Dear colleague,

Take a source resistance $R_1$ and a load $R_2<R_1$, shunted by lossless capacitors $C_1$, $C_2$ and joined by an inductor $L$ with series resistance $r$. All elements are lumped and linear. The time dependence is $e^{j\omega t}$, the design frequency is $\omega_0$, and $u=\omega/\omega_0$, $X=\omega_0L$, $Q_i=\omega_0R_iC_i$. Each end presents $Z_i=R_i/(1+juQ_i)$. A lossless capacitor preserves available power, so Th\'evenin's theorem gives the ratio of delivered to available power,
\begin{equation}
T=\frac{4\,\mathrm{Re}Z_1\,\mathrm{Re}Z_2}{|Z_1+Z_2+juX+r|^2}.
\label{gain}
\end{equation}
For $r=0$, a match at $u=1$ requires zero net reactance and equal real parts, the virtual resistance $R_v\le R_2$. Then $Z_i=R_v(1-jQ_i)$ and
\begin{equation}
Q_i=\sqrt{R_i/R_v-1},\qquad X=R_v(Q_1+Q_2)\equiv2R_vQ,
\end{equation}
which defines the loop quality factor $Q$.

\textbf{Scaling.} Three resistances give two dimensionless groups, $\rho=R_1/R_2$ and $q=Q_2$. At fixed groups, $L\propto R_2/\omega_0$ and $C_i\propto1/(\omega_0R_2)$. With $Q_0=\sqrt{\rho-1}$,
\begin{equation}
2Q=q+\sqrt{Q_0^2+\rho q^2}.
\end{equation}
This increases with $q$, and $q=0$ is the L-section ($C_2=0$). You can therefore raise $Q$ above the L-section value $Q_0/2$, but not lower it.

Expanding the root at fixed $\rho$ gives
\begin{equation}
2Q=\begin{cases}
Q_0+q+\rho q^2/(2Q_0)+O(q^4), & q\to0,\\
(1+\sqrt\rho)\,q+Q_0^2/(2\sqrt\rho\,q)+O(q^{-3}), & q\to\infty.
\end{cases}
\end{equation}
The crossover, where the terms under the root are equal, is $q_c=\sqrt{1-1/\rho}$. At fixed $q>0$, write instead $Q_1^2=q^2+(\rho-1)(1+q^2)$:
\begin{equation}
2Q=\begin{cases}
2q+(\rho-1)(1+q^2)/(2q)+O((\rho-1)^2), & \rho\to1,\\
\sqrt{\rho(1+q^2)}+q+O(\rho^{-1/2}), & \rho\to\infty,
\end{cases}
\end{equation}
with crossover at $\rho-1=q^2/(1+q^2)$.

The inductance is bounded. Since $R_1R_2=R_v^2(1+Q_1^2)(1+Q_2^2)$,
\begin{equation}
\frac{R_1R_2}{X^2}=1+\left(\frac{1-Q_1Q_2}{Q_1+Q_2}\right)^2,
\end{equation}
so $X$ peaks at $\sqrt{R_1R_2}$ when $Q_1Q_2=1$, that is, at $q=\rho^{-1/2}$.

\textbf{Selectivity.} For $r=0$ the reflection coefficient obeys $|\Gamma|^2=1-T$. At $u=1$ the derivative of $Z_i+juR_vQ_i$ with respect to $u$ is $2R_va_i(jQ_i-1)$, where $a_i=Q_i^2/(1+Q_i^2)$. Equation~(\ref{gain}) then gives $|\Gamma|=K|u-1|$ to first order in the detuning, with
\begin{equation}
K^2=(a_1-a_2)^2+(a_1Q_1+a_2Q_2)^2.
\end{equation}
To leading order in a small tolerance $\Gamma_0$, the fractional bandwidth with $|\Gamma|\le\Gamma_0$ is $2\Gamma_0/K$. Expansion yields
\begin{equation}
K=\begin{cases}
(\rho-1)\rho^{-1/2}\,[1+q^2/2+O(q^3)], & q\to0,\\
2Q-(1+\rho^{-1/2})/q+O(q^{-3}), & q\to\infty.
\end{cases}
\end{equation}

\textbf{Loss.} Model the spiral by $r=X/Q_s$, with an assumed quality factor $Q_s$ independent of $L$, and keep the reactances at their lossless design values. At $u=1$, with $x=r/(2R_v)=Q/Q_s$, Eq.~(\ref{gain}) becomes
\begin{equation}
T=\frac1{(1+x)^2}=\begin{cases}
1-2x+O(x^2), & x\to0,\\
x^{-2}\,[1-2/x+O(x^{-2})], & x\to\infty.
\end{cases}
\end{equation}
The crossover is $Q=Q_s$, where $T=1/4$. Near the L-section, loss thus grows linearly in $q$, whereas $K$ grows quadratically. Demanding $T\ge T_0$ confines the design to
\begin{equation}
Q_0/2\le Q\le Q_{\max}=Q_s\,(T_0^{-1/2}-1),
\end{equation}
which requires $\rho\le1+4Q_{\max}^2$.

\textbf{Numbers.} For your match from 200 to 50~$\Omega$ at 1~GHz, assume $Q_s$ = 10. The rows are the L-section, the inductance peak, the crossover $q_c$ and a design beyond it. The slope $K$ refers to $r=0$; the loss is the model's $-10\log_{10}T$.

\begin{center}
\begin{tabular}{cccccccc}
$q$ & $R_v$ ($\Omega$) & $L$ (nH) & $C_1$ (pF) & $C_2$ (pF) & $Q$ & $K$ & loss (dB)\\
\hline
0 & 50.0 & 13.8 & 1.38 & 0 & 0.866 & 1.50 & 0.72\\
0.500 & 40 & 15.9 & 1.59 & 1.59 & 1.25 & 1.80 & 1.02\\
0.866 & 28.6 & 15.1 & 1.95 & 2.76 & 1.66 & 2.51 & 1.33\\
3 & 5 & 7.36 & 4.97 & 9.55 & 4.62 & 8.79 & 3.30
\end{tabular}
\end{center}

In this model the loss crossover lies at $R_v$ = 1.11~$\Omega$. A budget of 1~dB gives $Q_{\max}$ = 1.22, admits resistance ratios up to 6.96, and restricts your $R_v$ to between 41.0 and 50~$\Omega$.

The loop quality factor $Q$ is plotted against $q$ for your ratio $\rho$ = 4.0, together with its small-$q$ and large-$q$ expansions, which meet at $q_c$ = 0.866. It rises from the L-section value $Q_0/2$ = 0.866 and, with $Q_s$ = 10, reaches the limit $Q_{\max}$ of the 1~dB budget already at $q$ = 0.470. Every design within your budget therefore lies below the crossover.

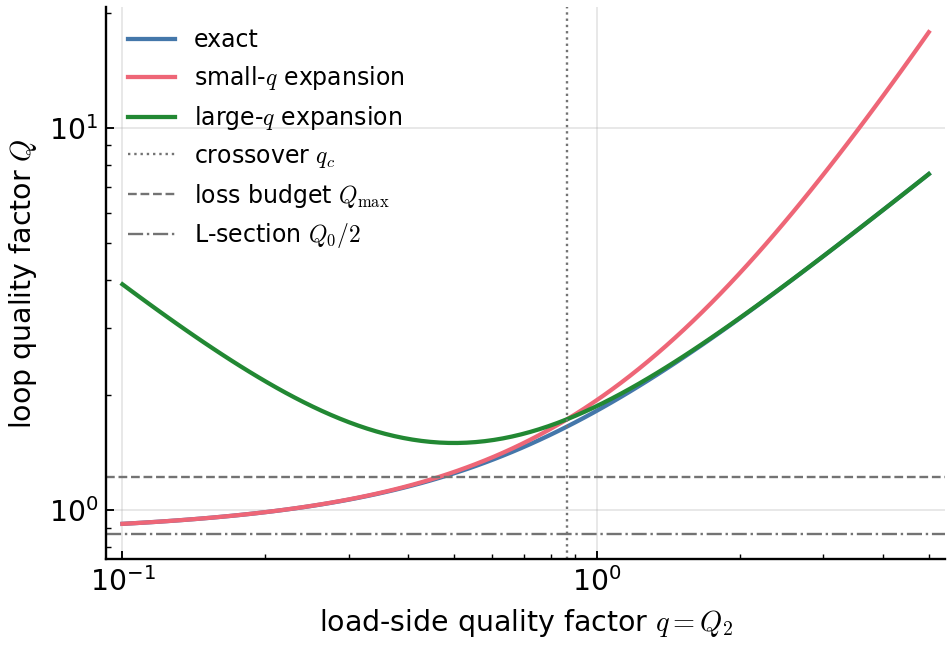

